Between two metals sits a ferroelectric film, 3 nm thick. It carries a built-in polarisation $P$ that can point either way. Electrons cross by tunnelling through an energy barrier. Will the resistance, measured with a tiny voltage, tell us which way $P$ points? There is a test for that, and it needs only a mirror.

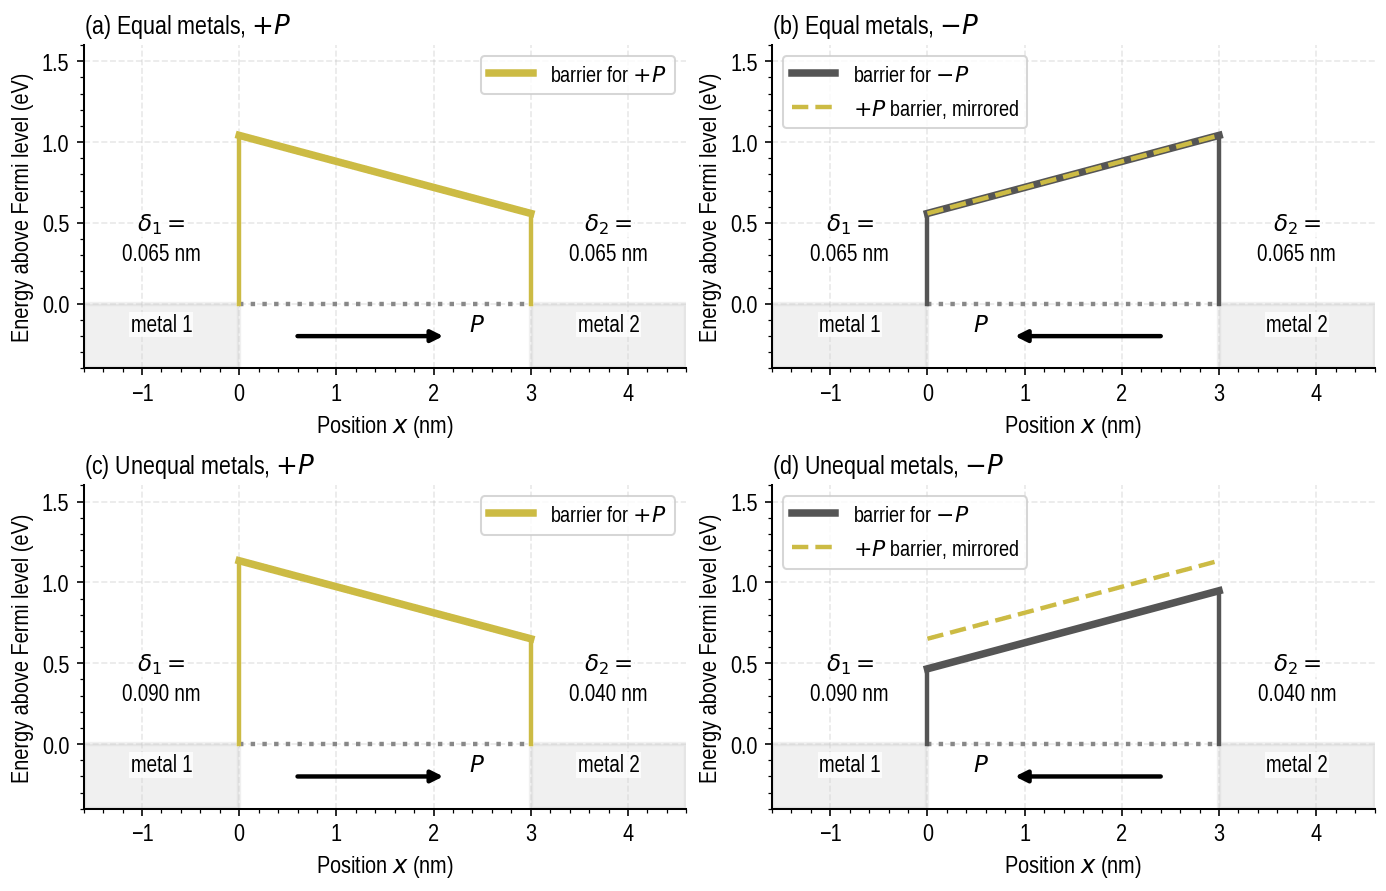

First we build the barrier. Without polarisation it would be flat, at 0.8 eV. Switch on $P$, pointing right, and the left edge rises while the right edge sinks. Each edge moves in proportion to the screening length $\delta$ of its own metal, the depth over which that metal's electrons rearrange to screen the film's charge. Join the edges with a straight line: that's panel (a). For reversed $P$, swap "rises" and "sinks".

Now the test. Take the yellow barrier, mirror it left to right, and lay it over the grey one. In (b), look at where the dashes run. These metals are alike in every respect, so reversing $P$ has done no more than turn the whole junction around. Quantum mechanics gives an electron the same chance of tunnelling through a barrier from either side. So the two resistances are equal, however steep the slope.

The test has two settings, $\delta_1$ and $\delta_2$. Down here I've changed both but kept their sum. Compare the yellow lines in (a) and (c): same slope, different height. With everything else fixed, the sum sets the tilt. The difference sets something else, and (d) shows you what.

Please read off the vertical gap between the dashed and the grey line. Anywhere along the film will do, since they're parallel. For this thickness and height, every 0.06 eV on the average barrier cuts the current by a factor of about 2.7. How many such steps fit into your gap? About three, and $2.7^3\approx 20$. A full wave calculation for this model junction gives 19. So here the resistance does reveal the direction of $P$, and the dashed line, the higher one, belongs to the high-resistance state.

Why that one? Both metals hold equal amounts of screening charge, but the one with the longer $\delta$ needs a larger voltage to do it. In (c) that is metal 1, so the left edge climbs further above 0.8 eV than the right edge drops below it.

Now turn the knobs yourselves. Exchange the two metals, and the dashed line lands below the grey one by the same amount. Or keep the sum and halve the difference: the gap halves, and the factor of 19 shrinks to its square root, about 4.4.

One setting I have simply imposed: $P$ itself. A real film this thin, between metals like these, would probably not stay uniformly polarised. To build the device, you'd want metals that screen better, yet still unequally.